Pinhole density and closure radius over a finite area

1. On what "random discs" means.

Nuclei are the points of a Poisson process of density N on a plane. A region of area B holds none with probability exp(−NB), and disjoint regions are independent. Fixing some nuclei at chosen places leaves the statistics of the others unchanged (Slivnyak's theorem). All nuclei are present from the start of deposition. Each grows as a hemisphere whose radius gains the growth per cycle g in every cycle, so that radius R is reached after R/g cycles. Islands interpenetrate without moving or changing shape, and their footprints are discs of radius R. The surface is a continuum, so a bare patch counts however small it is.

A hole is a bounded connected piece of bare surface. A cluster is a bounded connected group of discs. The tested area is a circular via floor of radius a and area A = πa², called closed when none of its points is bare.

Two conditions at the rim are treated. In the continued film, nuclei lie over the whole plane and the floor is a window on it, so discs centred outside help to cover it. With an inert wall, nuclei lie on the floor and nowhere else, which describes growth fully selective to the floor. Comments 3 to 9 concern the continued film.

2. On what dimensions decide.

The quantities N, R and A contain one dimension, length, and so form two independent groups:

η = πNR², M = NA.

Here η is the mean number of discs over a point of the continued film, and M is the mean number of nuclei on the floor. With the length ℓ = 1/√(πN), the radii are R = ℓ√η and a = ℓ√M. The probability P that the floor is closed is a function of η and M, and g serves to convert radii into cycles.

The closure radius R_c is the radius at which P reaches a prescribed value; P = 1/2 defines the median. It must have the form ℓ f(M), and therefore

∂ ln R_c/∂ ln N = ∂ ln R_c/∂ ln A − 1/2. (1)

A point is bare when no nucleus lies within R of it, so in the continued film the mean bare fraction is exp(−η). This fraction does not contain M. To find f, the holes have to be counted.

3. On where the hole formula comes from.

Walk along every boundary with the bare surface on the left, and count left turns as positive. The outer boundary of a hole turns through +2π in all, and that of a cluster through −2π. The total turning per area is thus 2π(n_h − n_c), where n_h and n_c are the densities of holes and clusters. The turning has two sources, arcs and corners.

The circles have length 2πRN per area, and a fraction exp(−η) of it lies outside all other discs. Along these arcs the path turns by −1/R per length. They contribute −2πN exp(−η).

A corner is a crossing of two circles that no third disc covers. Let ψ, between 0 and π, be the angle at the crossing between the directions to the two nuclei. Their separation is d = 2R sin(ψ/2). The number of pairs per area with separation in an interval Δd is πN²d Δd, which becomes Nη sin ψ dψ. Each pair has two crossings, each uncovered with probability exp(−η). The bare wedge at a corner has opening π − ψ, so the path turns there by +ψ. Since the integral of ψ sin ψ from 0 to π is π, the corners contribute +2πNη exp(−η).

Adding the two parts and dividing by 2π gives, for every η,

n_h − n_c = N(η − 1) exp(−η). (2)

4. On why it is a late-stage formula.

Equation (2) counts holes minus clusters, and it is negative for η < 1. To turn it into a count of holes, bound n_c from both sides.

A disc is a cluster by itself when no other nucleus lies within 2R, which has probability exp(−4η). Hence n_c ≥ N exp(−4η). For the other side, choose a direction in the plane. Every cluster has a nucleus that lies farthest in that direction. The half disc of radius 2R ahead of this nucleus must be empty, because a nucleus there would belong to the same cluster. That half disc has area 2πR², so n_c ≤ N exp(−2η). Together,

exp(−4η) ≤ n_h/N − (η − 1) exp(−η) ≤ exp(−2η). (3)

For η > 1 the true hole density therefore exceeds N(η − 1) exp(−η) by a fraction of at most exp(−η)/(η − 1). This bound falls below 0.01 at η = 3.64, which gives "late stage" a definite meaning.

Two crossovers come earlier. At η = 1 holes and clusters are equally numerous. At η = 2 the right side of (2) has its maximum, and (3) places n_h/N between 0.136 and 0.154 there.

5. On small η.

Count clusters as nuclei, minus overlapping pairs, plus triples in which all three pairs overlap. This assigns the value one to each cluster of up to three discs. Larger clusters have a density of order Nη³.

A nucleus has on average 4η others within 2R, so the pairs have density 2Nη. The triples have density N(4η)²p/6, where p is the probability that two points placed at random in a disc of radius 2R lie within 2R of each other. Let the first point lie at distance 2Rt from the centre. The second must fall in a lens that takes up the fraction [2 arccos(t/2) − (t/2)√(4 − t²)]/π of the disc. Averaging with weight 2t dt from 0 to 1 gives p = 1 − 3√3/(4π). Thus

n_c/N = 1 − 2η + (8/3)pη² + O(η³).

The right side of (2), divided by N, expands as −1 + 2η − (3/2)η² + O(η³). In the sum the constant and linear terms cancel, leaving

n_h = (7/6 − 2√3/π) Nη² + O(Nη³). (4)

The coefficient is 0.0640. The first holes appear in proportion to N³R⁴, since three discs are needed to enclose one.

6. On large η, hole size and thickness.

Dividing the bare fraction by the late-stage hole density gives the bare area per hole, 1/[N(η − 1)]. A disc of this area has radius

b = ℓ/√(η − 1) = (R/η)[1 + 1/(2η) + …].

The holes become small compared with the islands. This is the meaning of the factor η − 1: a given bare area is divided among more holes as growth proceeds.

The radius R is the film height above a nucleus. A point at height z < R lies inside the film when a nucleus is within √(R² − z²) of its foot, which has probability 1 − exp[−η(1 − z²/R²)]. The mean height h is the integral of this over z. With w = 1 − z²/R², the deficit 1 − h/R becomes the integral of exp(−ηw)/[2√(1 − w)] from 0 to 1. Expanding the square root about w = 0 gives

h = R[1 − 1/(2η) − 1/(4η²) − …]. (5)

Closure thickness and closure radius thus share their leading behaviour at large η.

7. On what a finite floor adds.

Apply the turning count to the bare part of the floor. The interior gives A times (2), and the rim adds two terms. Its bare stretches have mean length 2πa exp(−η) and curvature 1/a, so they contribute exp(−η) after division by 2π.

The rim also makes corners with the circles. Per length of rim, the number of circles that cross it with a turning angle between φ and φ + dφ is 2NR sin φ dφ, where φ runs from 0 to π. Weight this with φ exp(−η), integrate, multiply by the rim length 2πa and divide by 2π. The result is 2πNaR exp(−η), which equals 2√(Mη) exp(−η). The whole count is

λ = [M(η − 1) + 2√(Mη) + 1] exp(−η). (6)

This is the mean number of bare pieces on the floor, minus the mean number of clusters lying wholly inside it. To first order in N it equals 1 − πN(a − R)². The subtracted term is the mean number of discs that lie wholly inside the floor if R < a, or that cover it wholly if R > a, as the definition requires.

For η > 1 the second term of (6) equals the first at a = 2R/(η − 1), which tends to 2b at large η. In the continued film the rim takes over when the floor is about as small as a hole.

An open floor has at least one bare piece. Markov's inequality and the cluster bound of comment 4 then give

1 − P ≤ λ + M exp(−2η). (7)

The coverage theorem of Hall and Janson states that in the late stage, for M → ∞ at fixed λ, the probability of closure tends to that of a Poisson count being zero:

P = exp(−λ). (8)

Where (8) is used below at finite M, independence of the holes is an added premise. The bound (7) does not need it.

8. On large M and the double logarithm.

Keep the interior term of (6), λ₀ = M(η − 1) exp(−η). By (8), a prescribed P calls for the count λ* = −ln P. With L = ln(M/λ*), the condition λ₀ = λ* reads

η = L + ln(η − 1). (9)

The function η − ln(η − 1) has its minimum value 2 at η = 2. A root with η > 2 therefore exists when L > 2, that is, when M > e²λ*.

Put η = L + ln L + δ. Then δ = ln[1 + (ln L − 1 + δ)/L], and iteration for large L gives

η = L + ln L + (ln L − 1)/L + (ln L − 1)(3 − ln L)/(2L²) + … (10)

For P = 1/e the count λ* is 1, and the first two terms are

πNR_c² ≈ ln(NA) + ln ln(NA).

The first logarithm offsets the number of nuclei on the floor. The second comes from the factor η − 1, and hence from the shrinking of the holes.

Differentiating (9) gives dη/dL = (η − 1)/(η − 2). Since R_c is proportional to √η at fixed N,

∂ ln R_c/∂ ln A = (η − 1)/[2η(η − 2)]. (11)

This exponent tends to zero as 1/(2η). By (1), the exponent of N tends to −1/2. The closure radius grows as the square root of the logarithm of the area, and it falls nearly as the inverse square root of the density.

For the spread between floors, write η = ln M + ln ln M + x. As M → ∞ at fixed x, λ₀ tends to exp(−x), so P tends to the Gumbel distribution exp[−exp(−x)]. Between P = 1/10 and P = 9/10 the variable η then advances by Δη = ln[ln 10/ln(10/9)] = 3.08. The relative spread of the radius, Δη/(2η), falls as 1/ln M.

The rim term of (6) raises ln λ by 2√η/[√M (η − 1)] to first order. The slope of ln λ₀ with respect to η is −(η − 2)/(η − 1). The root of (9) therefore moves up by

δ_rim = 2√η/[√M (η − 2)]. (12)

As M → ∞ this shift vanishes faster than any term of (10).

9. On small M.

Let r be the distance from the centre of the floor to the nearest nucleus, and take R > a. The floor is closed if r ≤ R − a and open if r > R. In between, the nearest disc misses the farthest point of the rim, and closure needs a second disc. Two nuclei must then lie in the ring between R − a and R + a. That ring holds 4√(Mη) nuclei on average, so at fixed η the event has a probability of order M. Hence

P = 1 − exp[−(√η − √M)²] + O(M). (13)

Expansion gives 1 − P = [1 + 2√(Mη)] exp(−η) + O(M), which is λ to this order. For a small floor the relation 1 − P ≈ λ replaces (8). The median closure radius is

R_c = ℓ√(ln 2) + a + O(a²/ℓ).

The first term is the median distance to the nearest nucleus, and the second is the distance needed to pass from the centre to the far rim. The two are equal at M = ln 2. The logarithmic regime has its first median solution at M = e² ln 2 = 5.12. These two values mark the crossover from waiting for one island to waiting for the last of many holes.

10. On an inert wall.

A point on the rim can now be covered from the floor side alone. Put s = R/a = √(η/M), with s < 2. The part of the floor within R of a rim point has an area S equal to the integral of 2ρ arccos[ρ/(2a)] over the distance ρ from 0 to R:

S = a²[s² arccos(s/2) + 2 arcsin(s/2) − (s/2)√(4 − s²)]. (14)

The rim point is bare with probability exp(−NS). For small s, S = πR²/2 − R³/(3a) + …, and so

NS = η/2 − η^(3/2)/(3π√M) + …

The leading exponent is half that of the interior. The correction from the curvature of the wall reaches one at η = (9π²M)^(1/3), the crossover from a straight to a curved wall.

The circles that cut the rim belong to nuclei farther than |a − R| from the centre. Their mean number is πN[a² − (a − R)²] = Ms(2 − s). Each covers one arc of the rim, and a gap begins at the clockwise end of that arc if no other disc covers this end. The mean number of gaps between covered arcs is

G = Ms(2 − s) exp(−NS). (15)

Take as a premise that the bare pieces are these gaps together with interior holes at the density of the continued film, all independent. Then

P = exp(−λ₀ − G). (16)

For M → ∞ with η of order ln M, G approaches 2√(Mη) exp(−η/2), and its ratio to 2√λ₀ tends to one. The wall therefore keeps its influence on an arbitrarily large floor. In the variable x of comment 8, P tends to exp[−exp(−x) − 2 exp(−x/2)]. The form ln M + ln ln M survives, but the median of η rises by

ln{ln 2/[√(1 + ln 2) − 1]²} = 2.03.

In this limit gaps and holes are equally numerous at λ₀ = 4, and gaps prevail at all later stages. For large x the limiting failure probability is small, 1 − P ≈ 2 exp(−x/2), and lowering it by a factor e costs two units of η, against one unit in the continued film.

Two bounds hold without the premise behind (16). The floor is open if one chosen rim point is bare, so 1 − P ≥ exp(−NS). It is also open, at any radius, if it holds no nucleus, so 1 − P ≥ exp(−M).

11. On one via floor.

Take a model of a Ru liner on a via floor of diameter 20 nm. Assume a density N = 2 × 10¹³ cm⁻² and a growth per cycle g = 0.05 nm. The results belong to this model and are not properties of ruthenium. The scales are A = 314 nm², ℓ = 1.26 nm and M = 62.8. For the median, λ* = ln 2 and L = 4.51. Successive levels of the calculation give:

First term of (10): η = 4.51, R_c = 2.68 nm.
Two terms of (10): η = 6.01, R_c = 3.09 nm.
Three terms of (10): η = 6.12, R_c = 3.12 nm.
Root of (9): η = 6.15, R_c = 3.13 nm.
Continued film, (6) and (8): η = 6.29, R_c = 3.16 nm.
Inert wall, (16): η = 8.95, R_c = 3.77 nm.

The double logarithm is the largest correction to the first term in the continued film. The rim shift (12) is 0.151, which at this M is larger than the third term of (10), 0.112. At the root of (9), the exponent of the area is 0.101 and that of the density is −0.399.

In the continued film the median is reached after about 63 cycles. The mean height, from the integral behind (5), is then 2.88 nm, and the hole radius is b = 0.549 nm. The mean bare fraction is 0.186 percent, yet half of the floors are still open. The values P = 1/10 and P = 9/10 fall at 2.76 nm and 3.68 nm.

With the inert wall the median needs about 75 cycles. At that stage the gaps outnumber the interior holes by a factor of 9.69.

12. On many floors at once.

For K independent floors the probability that all are closed is P^K. Its median calls for λ* = (ln 2)/K on each floor, so that L contains the total area KA. The median radii from (6) and (8), and from (16), are:

K = 1: continued film 3.16 nm, inert wall 3.77 nm.
K = 10³: continued film 4.73 nm, inert wall 6.46 nm.
K = 10⁶: continued film 5.84 nm, inert wall 8.44 nm.
K = 10⁹: continued film 6.75 nm, inert wall 10.2 nm.

From the first row to the last, the radius grows by a factor of 2.13 in the continued film and 2.69 with the inert wall. The curvature crossover of comment 10 lies at η = 17.7, and every inert-wall entry but the first is beyond it.

The inert-wall curve draws away from that of the continued film as floors are added, its lead growing from 0.61 nm at K = 1 to 3.4 nm at K = 10⁹, where it has just passed the floor radius a. The plot shows the median closure radius against K for floors of diameter 20 nm at N = 2 × 10¹³ cm⁻². With L = ln(KM/ln 2), two terms of (10) follow the continued film closely over the whole range, while the first term alone stays below it.

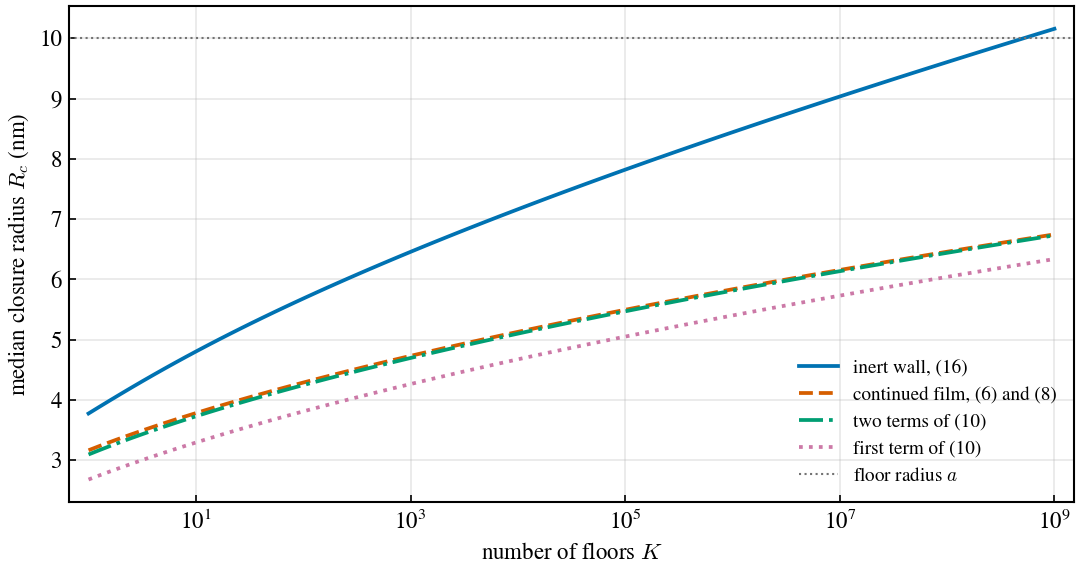

The bounds separate the two rim conditions without any premise of independent holes. Allow a mean number of 0.01 open floors among 10⁹, which is a failure probability q = 1.00 × 10⁻¹¹ per floor. In the continued film, λ = q at R = 7.24 nm. The second term of (7) is there a fraction 1.4 × 10⁻¹⁶ of q, so this radius suffices to that accuracy.

With the inert wall, the requirement exp(−NS) ≤ q makes a radius of at least 10.2 nm necessary, which is more than the radius of the floor itself. The requirement exp(−M) ≤ q further demands N ≥ ln(1/q)/A = 8.06 × 10¹² cm⁻². Below that density, floors without any nucleus exceed the allowance, and no number of cycles meets it.